# Nuclear stopping lost above a cutoff impact parameter

## Statement

An ion of mass $M_1$ and laboratory energy $E$ meets atoms of mass $M_2$ at rest. Each collision is classical, elastic and binary, with a central repulsive potential $V(r)$. Let $p$ be the impact parameter, $\theta$ the deflection in the centre-of-mass frame and $T$ the energy given to the struck atom. Put

$$E_c=\frac{M_2}{M_1+M_2}\,E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

A Monte Carlo run that omits all collisions with $p>p_m$ loses the stopping cross section

$$S_>(p_m)=\int_{p_m}^{\infty}2\pi p\,T(p)\,dp .\tag{1}$$

Deflections are taken to first order in $V/E_c$, and $T$ to leading order in $\theta$.

**Inverse-square potential.** If $V=C/r^2$ for all $r\ge p_m$, then

$$S_>(p_m)=\frac{\pi^3\gamma E\,C^2}{16\,E_c^2\,p_m^2}.\tag{2}$$

**Exponentially screened potential.** If $V=(A/r)\,\mathrm e^{-r/a}$ for all $r\ge p_m$, then with $x_m=p_m/a$ and the modified Bessel functions $K_0,K_1$

$$S_>(p_m)=\frac{\pi\gamma E A^2}{2E_c^2}\,J(x_m),\qquad J(x)=xK_0(x)K_1(x)+\frac{x^2}{2}\left[K_0(x)^2-K_1(x)^2\right].\tag{3}$$

**Warning.** An inverse-square potential fitted to the screened one at $r=a$ doesn't carry (2) over to $p_m=5a$. For the model of N on Ga defined below, it overstates the loss by a factor of 165.

## Model and data

The setting is N implanted into GaN at 80 keV, with collisions on Ga alone. The masses are 14.003 amu and 69.723 amu, and the nuclear charge numbers are $Z_1=$ 7 and $Z_2=$ 31. The run has the cutoff $p_m=$ 0.1 nm.

The model potential is

$$V(r)=\frac{A}{r}\,\mathrm e^{-r/a},\qquad A=\frac{Z_1Z_2q^2}{4\pi\varepsilon_0},\tag{4}$$

where $q$ is the elementary charge and the screening length $a$ is assumed to be 0.02 nm. Thus $p_m=5a$. The Ga density is assumed to be 4 × 10²² cm⁻³, with impact parameters spread uniformly over the area normal to the path. The numerical results belong to this model.

The inputs give $A=$ 312 eV nm, $E_c=$ 66.6 keV and $\gamma=$ 0.557.

## Proof of the inverse-square law

**Energy transfer.** Let $v$ be the ion's initial speed. The centre of mass moves at $v_c=M_1v/(M_1+M_2)$. In its frame the target atom has speed $v_c$ before and after the collision, and its velocity turns through $\theta$. The change of velocity has magnitude $2v_c\sin(\theta/2)$. Since the atom was at rest in the laboratory, this is its final laboratory speed. Hence

$$T=\tfrac12M_2\left(2v_c\sin\tfrac{\theta}{2}\right)^2=\gamma E\sin^2\tfrac{\theta}{2}\simeq\tfrac14\gamma E\,\theta^2 .\tag{5}$$

**Deflection.** The relative motion has reduced mass $\mu=M_1M_2/(M_1+M_2)$ and energy $E_c=\mu v^2/2$. To first order in $V/E_c$, the force is evaluated on the straight path $r=\sqrt{p^2+z^2}$ with $z=vt$. Its transverse component is $-V'(r)\,p/r$. Dividing the transverse momentum by $\mu v$ gives

$$\theta(p)=\frac{1}{2E_c}\int_{-\infty}^{\infty}\left[-V'(r)\right]\frac{p}{r}\,dz=-\frac{1}{2E_c}\frac{d}{dp}\int_{-\infty}^{\infty}V\!\left(\sqrt{p^2+z^2}\right)dz .\tag{6}$$

**Integration.** For $V=C/r^2$ the last integral is $\pi C/p$. Therefore

$$\theta(p)=\frac{\pi C}{2E_c\,p^2},\qquad T(p)=\frac{\pi^2\gamma E\,C^2}{16\,E_c^2\,p^4}.\tag{7}$$

Inserting $T$ in (1) leaves the integral $\int_{p_m}^{\infty}p^{-3}dp=1/(2p_m^2)$, which yields (2). $\square$

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

*Task.* Find the stopping cross section lost above $p_m$ for the potential (4).

*Step 1.* The logarithmic slope of the screened potential is

$$\frac{d\ln V}{d\ln r}=-1-\frac{r}{a}.$$

At $r=a$ it equals $-2$, the slope of an inverse-square potential.

*Step 2.* Equal values at $r=a$ require $C/a^2=(A/a)\,\mathrm e^{-1}$. Hence $C=Aa\,\mathrm e^{-1}$, which is 2.30 eV nm².

*Step 3.* Replace the potential by

$$V(r)=\frac{Aa\,\mathrm e^{-1}}{r^2}\quad\text{for all } r\ge p_m .\tag{8}$$

*Step 4.* Equation (2) now gives

$$S_>^{\text{wrong}}(p_m)=\frac{\pi^3\gamma E\,A^2\,\mathrm e^{-2}}{16\,E_c^2\,x_m^2}.\tag{9}$$

*Wrong answer.* The lost stopping cross section is 0.0103 eV nm² per Ga atom.

## Symptom

The omitted collision with the smallest impact parameter has $p=p_m$. Its deflection can be found in two ways.

- The inverse-square formula (7), with the fitted $C$, gives $\theta=$ 0.00542 rad.
- Numerical integration of the transverse force in (6), with the stated potential (4), gives $\theta=$ 9.49 × 10⁻⁴ rad.

Both calculations use the same energy, path and first-order rule. They differ in the potential alone. By (5), the energy transfer at the cutoff is overstated by the square of the ratio of the angles, a factor of 32.7.

## Faulty line

The faulty line is (8). The fit in steps 1 and 2 is correct at $r=a$, but an omitted collision has $r\ge p\ge p_m=5a$ along its whole straight path. The point of the fit is never reached.

The ratio of the substituted potential to the stated one is

$$\frac{Aa\,\mathrm e^{-1}/r^2}{(A/r)\,\mathrm e^{-r/a}}=\frac{a}{r}\,\mathrm e^{\,r/a-1}.\tag{10}$$

It is 1 at $r=a$ and 10.9 at $r=p_m$. Its logarithmic derivative with respect to $r$ is $1/a-1/r$, which is positive for $r>a$. The discrepancy therefore grows along every path as the ion moves away from its closest approach.

## Mended derivation

Keep the exponential in (6). With $z=p\sinh s$, half the path integral becomes

$$\frac12\int_{-\infty}^{\infty}\frac{A\,\mathrm e^{-\sqrt{p^2+z^2}/a}}{\sqrt{p^2+z^2}}\,dz
=\frac{A}{2}\int_{-\infty}^{\infty}\mathrm e^{-(p/a)\cosh s}\,ds=A\,K_0(p/a).$$

Since $K_0'=-K_1$, the deflection and the energy transfer are

$$\theta(p)=\frac{A}{E_c a}\,K_1(p/a),\qquad
T(p)=\frac{\gamma E A^2}{4E_c^2a^2}\,K_1(p/a)^2 .\tag{11}$$

At $p=p_m$ this angle agrees with the numerical force integral in the symptom test.

Substitute $p=ax$ in (1):

$$S_>(p_m)=\frac{\pi\gamma E A^2}{2E_c^2}\int_{x_m}^{\infty}xK_1(x)^2\,dx .\tag{12}$$

To evaluate the integral, consider

$$F(x)=\frac{x^2}{2}\left(K_1^2-K_0^2\right)-xK_0K_1 .$$

The relations $K_0'=-K_1$ and $K_1'=-K_0-K_1/x$ give the derivatives of its two parts:

$$\frac{d}{dx}\left[\frac{x^2}{2}(K_1^2-K_0^2)\right]=-xK_0^2,\qquad
\frac{d}{dx}\left[-xK_0K_1\right]=xK_1^2+xK_0^2 .$$

Their sum is $F'=xK_1^2$. Both Bessel functions decay exponentially, so $F(\infty)=0$. The integral in (12) is therefore $-F(x_m)=J(x_m)$, which proves (3). $\square$

For the model of N on Ga, the lost stopping cross section is 6.23 × 10⁻⁵ eV nm² per Ga atom.

## Size of the error

Dividing (9) by (3) gives the factor by which the wrong attempt misstates the loss:

$$R(x_m)=\frac{1}{J(x_m)}\,\frac{\pi^2\mathrm e^{-2}}{8x_m^2} .\tag{13}$$

The prefactor $\gamma EA^2/E_c^2$ has cancelled. Within the stated approximations, $R$ depends on $p_m/a$ alone.

| $p_m/a$ | Potential ratio (10) at $r=p_m$ | Loss ratio $R$ |
|---|---|---|
| 1 | 1 | 1.04 |
| 2 | 1.36 | 2.23 |
| 3 | 2.46 | 7.86 |
| 4 | 5.02 | 34.0 |
| 5 | 10.9 | 165 |

For large $x$, $K_1(x)^2\sim\pi\,\mathrm e^{-2x}/(2x)$. Integration of $xK_1^2$ then gives $J(x)\sim(\pi/4)\,\mathrm e^{-2x}$, and hence

$$R(x)\sim\frac{\pi\,\mathrm e^{2x-2}}{2x^2}.\tag{14}$$

The error factor thus grows exponentially with the cutoff.

Nearly equal at $p_m=a$, the wrong loss (9) and the mended loss (3) move steadily apart as the cutoff grows. Both are plotted per Ga atom against $p_m$, for N on Ga at a fixed energy of 80 keV and a fixed screening length of 0.02 nm. At the cutoff of the run, marked by the vertical line, they differ by a factor of 165.

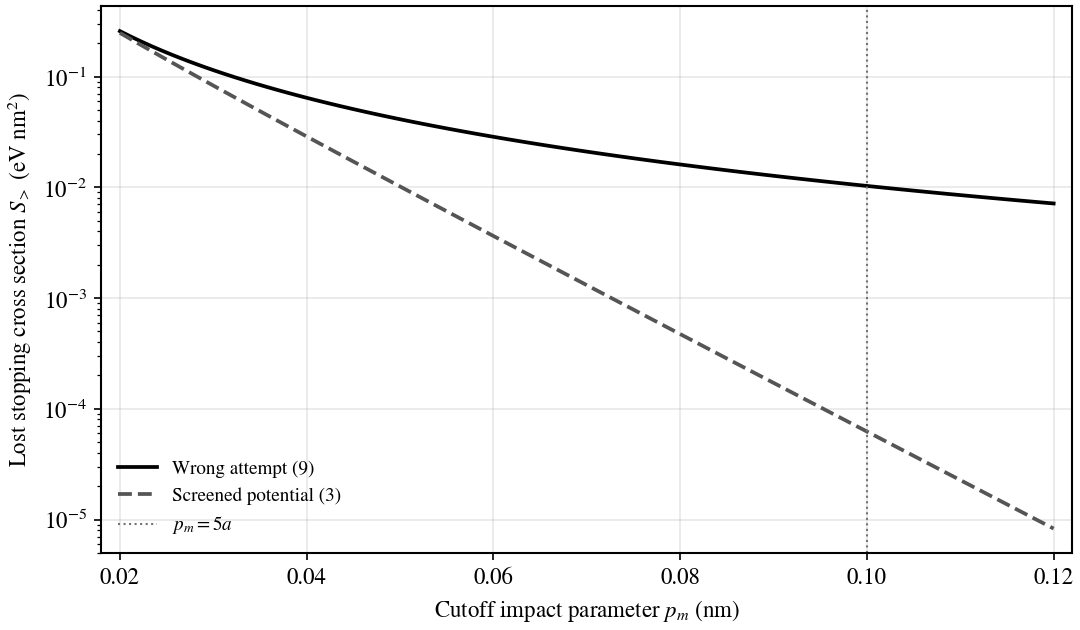

**Energy loss along the path.** Multiplying the cross section by the Ga density gives the mean energy loss omitted per unit path length at fixed ion energy. The wrong attempt gives 0.411 eV/nm. The mended result is 0.00249 eV/nm.

**Response to a larger cutoff.** Doubling $p_m$ divides the wrong loss (9) by 4. For the stated potential, it divides the loss by $J(x_m)/J(2x_m)$, which is 2.33 × 10⁴.

**Cost of using the wrong law.** Suppose the accepted loss is the mended value at $p_m$. Equation (9) varies as $p_m^{-2}$, so it would demand the cutoff

$$p_{\text{wrong}}=p_m\sqrt{R(x_m)},$$

which is 1.28 nm instead of 0.1 nm. The mean number of Ga partners per unit path length is the density times $\pi p^2$. The wrong law would therefore make the run process $R(x_m)$ times as many Ga collisions, a factor of 165, to meet a tolerance that the original cutoff already meets.